Pinned steps: capillary length and line tension from step speeds

The surface is a model close-packed face of an fcc contact metal. It carries monatomic steps and immobile oxide clusters that a step can't cross. Adatoms arrive at low supersaturation. From the speed of a step among the clusters I want its kinetic coefficient, the supersaturation at which it comes to rest, its capillary length and its line tension.

Conventions. Δμ is the free energy gained when one adatom joins the crystal at a straight step, and σ = Δμ/(k_B T). Ω is the area per atom in a layer. β is the free energy of a step per length, taken as the same in all directions. Curvature κ is positive where the step bulges towards the lower terrace, which is the direction of growth. All errors are standard errors.

DATA

The readings are made for the exercise and rounded as data are. The temperature is 600 ± 6 K. In region 1 the clusters stand in rows parallel to the step, with a free gap b = 200 ± 5 nm between neighbours. Each speed v is averaged over many rows and has an independent error δv = 0.05 nm/s, rounding included.

σ = 0.014: v = 1.80 nm/s
σ = 0.018: v = 2.88 nm/s
σ = 0.022: v = 4.02 nm/s
σ = 0.028: v = 5.52 nm/s
σ = 0.034: v = 7.05 nm/s
σ = 0.040: v = 8.63 nm/s

The zero of the σ scale has an error of its own: the true value is the reading plus ε, with the same ε for all readings, mean zero and standard error 0.0002.

I keep two further readings out of the fit. In region 1 at σ = 0.009 the step didn't move. In region 2, where the gap is b₂ = 300 ± 5 nm, the speed at σ = 0.020 was 4.07 nm/s, again with error δv.

WHEN DOES A STEP GET THROUGH?

I treat the clusters as points at the ends of the gap. Between two of them the step bows into a circular arc. Let θ be the angle between chord and arc at a cluster. The radius, the length and the area swept beyond the chord are

r = b/(2 sin θ)
L = bθ/sin θ
S = (b²/4)(θ − sin θ cos θ)/sin²θ.

Growth by dS adds dS/Ω atoms and lengthens the step by dL, so the free energy changes by

dE = β dL − (Δμ/Ω) dS.

Differentiating the two expressions gives

dL/dθ = b(sin θ − θ cos θ)/sin²θ
dS/dθ = (b²/2)(sin θ − θ cos θ)/sin³θ.

The common bracket is zero at θ = 0 and has the derivative θ sin θ, so it is positive for 0 < θ < π. It cancels in the ratio:

dL/dS = 2 sin θ/b = 1/r
dE/dS = 2β sin θ/b − Δμ/Ω.

The step rests where r equals the critical radius

r_c = Ωβ/Δμ = λ/σ, with the capillary length λ = Ωβ/(k_B T).

An arc through both clusters has its greatest curvature, 2/b, when it is a semicircle. If b < 2r_c, a step that starts straight meets the condition sin θ = b/(2r_c) before it reaches the semicircle. There dE/dS rises with θ, so the rest position is stable and the step is held. If b > 2r_c, dE/dS stays negative at every θ. The step passes the semicircle, and neighbouring loops join behind the clusters. Growth therefore needs

σ > σ*, σ* = 2λ/b = 2βΩ/(k_B T b).

SPEED ABOVE THE THRESHOLD

I assume linear response: the normal speed is proportional to the free energy gained per atom at the curved step,

v(κ) = K(σ − λκ).

Among the arcs between two clusters, the straight step has the fastest speed, v_∞ = Kσ. The semicircle has the slowest, Kσ(1 − 2r_c/b). As a premise of the model, I take the mean speed to be the geometric mean of these two:

v = v_∞ √(1 − 2r_c/b) = K √[σ(σ − σ*)] for σ > σ*, and v = 0 otherwise.

This mean goes to zero at the threshold, as the energy argument demands. The arithmetic mean would be K(σ − σ*/2). It would leave a speed Kσ*/2 at σ*, where the slowest stage has no speed left and the step can't get through.

MAKING THE FIT LINEAR

Squaring removes the root:

v² = Aσ² − Bσ, A = K², B = K²σ*.

So v²/σ is a straight line in σ, with slope K² and zero at σ*. The errors of v²/σ aren't equal, though. To first order the error of v² is 2v δv, so I divide the misfit in v² by 2vᵢ δv and minimise

χ² = Σ [vᵢ − (Aσᵢ² − Bσᵢ)/vᵢ]² / (4δv²),

with the measured vᵢ in the denominators. I abbreviate

P = Σσᵢ⁴/vᵢ², Q = Σσᵢ³/vᵢ², R = Σσᵢ²/vᵢ², U = Σσᵢ/vᵢ²,
M = Σσᵢ², N = Σσᵢ, D = PR − Q².

Setting the derivatives with respect to A and B to zero gives

PA − QB = M
QA − RB = N,

and hence

A = (RM − QN)/D
B = (QM − PN)/D
σ* = B/A = (QM − PN)/(RM − QN).

The common error δv has dropped out of the estimates. The six readings give

K = √A = 250 nm/s
σ* = 0.0104.

The fitted speeds, in the order of the data, are 1.77, 2.92, 3.99, 5.55, 7.08 and 8.60 nm/s. At the minimum χ² = (Σvᵢ² − AM + BN)/(4δv²) = 2.3. Six readings less two fitted parameters leave four degrees of freedom, and χ² is below that number. The scatter gives me no reason to enlarge δv.

HOW THE SPEED ERRORS CARRY THROUGH

The measured speeds also sit in the weights, so I differentiate the normal equations in full. With mᵢ = Aσᵢ² − Bσᵢ they read

Σσᵢ²(1 − mᵢ/vᵢ²) = 0
Σσᵢ(1 − mᵢ/vᵢ²) = 0.

I expand about data that lie on the curve, mᵢ = vᵢ². To first order

P dA − Q dB = 2Σσᵢ² dvᵢ/vᵢ
Q dA − R dB = 2Σσᵢ dvᵢ/vᵢ.

The right-hand sides have variances 4δv²P and 4δv²R and covariance 4δv²Q, because the dvᵢ are independent. Solving for dA and dB gives

var A = 4δv² R/D
var B = 4δv² P/D
cov(A, B) = 4δv² Q/D.

From K = √A follows dK = dA/(2√A), and from σ* = B/A follows dσ* = (dB − σ* dA)/A. Hence

δK = (δv/K) √(R/D)
δσ* = (2δv/A) √[(P − 2σ*Q + σ*²R)/D].

I put the measured speeds into the sums, which changes these errors at the next order in δv. The results are δK = 1.6 nm/s and δσ* = 2.0 × 10⁻⁴.

The two estimates are correlated:

cov(A, σ*) = 4δv²(Q − σ*R)/(AD).

The bracket is Σσᵢ²(σᵢ − σ*)/vᵢ², and it is positive because every fitted reading lies above σ*. An estimate of K that is too high therefore tends to come with a σ* that is too high.

Which readings fix the threshold? Suppose K were known. One reading would then give σ* = σ − v²/(K²σ), and an error δv would shift it by

−(2v δv + δv²)/(K²σ).

The first term has the size (2δv/K)√(1 − σ*/σ), which falls as σ comes down towards σ*. Slow readings close to the threshold thus say most about where it lies. The second term is smaller than the first by the factor δv/(2v), which is 0.014 at the slowest reading.

HOW THE ZERO OF σ CARRIES THROUGH

The offset ε moves all six points together, so averaging doesn't reduce its effect. I replace σᵢ by σᵢ + ε and differentiate the sums at ε = 0:

dP/dε = 4Q, dQ/dε = 3R, dR/dε = 2U, dM/dε = 2Σσᵢ, dN/dε = 6.

Write σ* = Y/Z, with Y = QM − PN and Z = RM − QN. Then

Y′ = 3RM − 2QN − 6P
Z′ = 2UM − RN − 6Q
D′ = 2PU − 2QR

and

dσ*/dε = (Y′ − σ*Z′)/Z
dA/dε = (Z′ − AD′)/D
dK/dε = (dA/dε)/(2√A).

The first of these is 1.24, so the zero error adds 2.5 × 10⁻⁴ to the uncertainty of σ*. It adds 0.48 nm/s to that of K. The speed errors and the zero error are independent, and I add them in squares:

K = 250 ± 1.7 nm/s
σ* = 0.0104 ± 3.2 × 10⁻⁴.

CAPILLARY LENGTH AND LINE TENSION

The threshold and the gap give the capillary length without any value for Ω:

λ = bσ*/2 = 1.04 ± 0.041 nm,
(δλ/λ)² = (δσ*/σ*)² + (δb/b)².

The speeds contain β and Ω as the product Ωβ, so they can't separate the two. For the line tension I use an assumed area per atom, Ω = 0.07 nm². Then

β = k_B T λ/Ω = (bσ*/2) k_B T/Ω.

The logarithm turns the product into a sum. With independent errors in σ*, b and T,

(δβ/β)² = (δσ*/σ*)² + (δb/b)² + (δT/T)².

The error of T enters here through k_B T alone, since σ was read as a dimensionless quantity with its own zero error. The three relative errors are 3.0 %, 2.5 % and 1.0 %. The model's line tension is

β = 0.768 ± 0.031 eV/nm.

This error holds at the assumed Ω. Another choice of Ω would change β in proportion to 1/Ω and leave λ, σ* and K as they are.

TWO READINGS THAT THE FIT HASN'T SEEN

First, the resting step. Its σ = 0.009 lies below the inferred σ* by more than three standard errors of σ*. The model calls for rest there, and the step rested.

Second, region 2. The threshold should scale as 1/b, so with ρ = b/b₂ the new threshold is ρσ*, and

v₂ = √(Aσ² − ρBσ).

Taking over K and B from region 1, I predict 4.04 nm/s. The prediction has three errors. The speed errors of the fit contribute

(δv/v₂) √[(σ⁴R − 2ρσ³Q + ρ²σ²P)/D] = 0.015 nm/s.

The gaps contribute σBδρ/(2v₂), with (δρ/ρ)² = (δb/b)² + (δb₂/b₂)², which is 0.032 nm/s. For the offset I need dB/dε = A dσ*/dε + σ* dA/dε, and then

dv₂/dε = [σ² dA/dε − ρσ dB/dε + 2σA − ρB]/(2v₂).

Its contribution is 0.018 nm/s. With the reading's own δv the combined error is 0.064 nm/s. Reading and prediction differ by 0.032 nm/s, which is less than that.

This reading also tests the scaling itself. Had the threshold stayed at σ* in spite of the wider gap, the predicted speed would have been 3.46 nm/s. That misses the reading by more than five of the combined errors.

The region 2 reading lies close to the curve predicted for the wider gap and clearly above the region 1 curve, while the resting step sits on the flat part below σ*. Plotted is the speed v against σ for gaps of 200 nm (region 1) and 300 nm (region 2), with K and σ* held at their values from the region 1 fit and the threshold scaled as 1/b. Both curves stay below the line Kσ of the clean step.

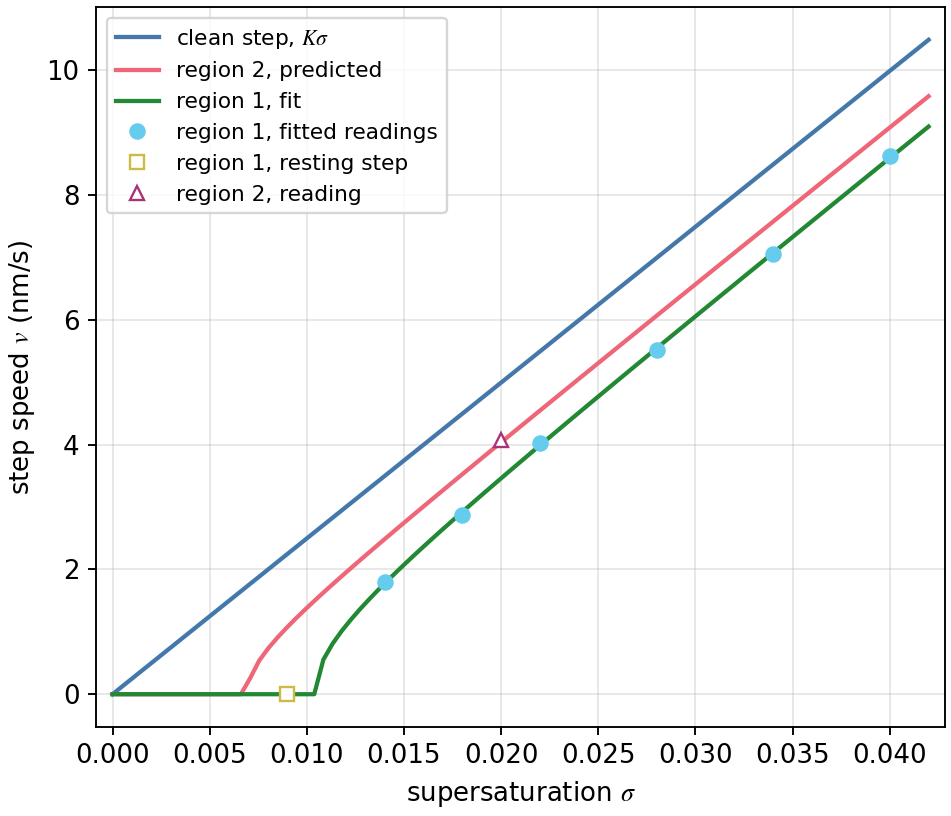

WHAT THE NUMBERS SAY ABOUT GROWTH

At the slowest fitted reading 2λ/σ is 149 nm. At the fastest it is 52.0 nm. A gap narrower than this length holds the step at that supersaturation.

To keep a step at a fraction f of its clean speed v_∞, I set √(1 − σ*/σ) = f and find

σ = σ*/(1 − f²).

For f = 0.9 in region 1 this is σ = 0.0547. Since σ* = 2λ/b, doubling the free gap halves the supersaturation needed for the same fraction.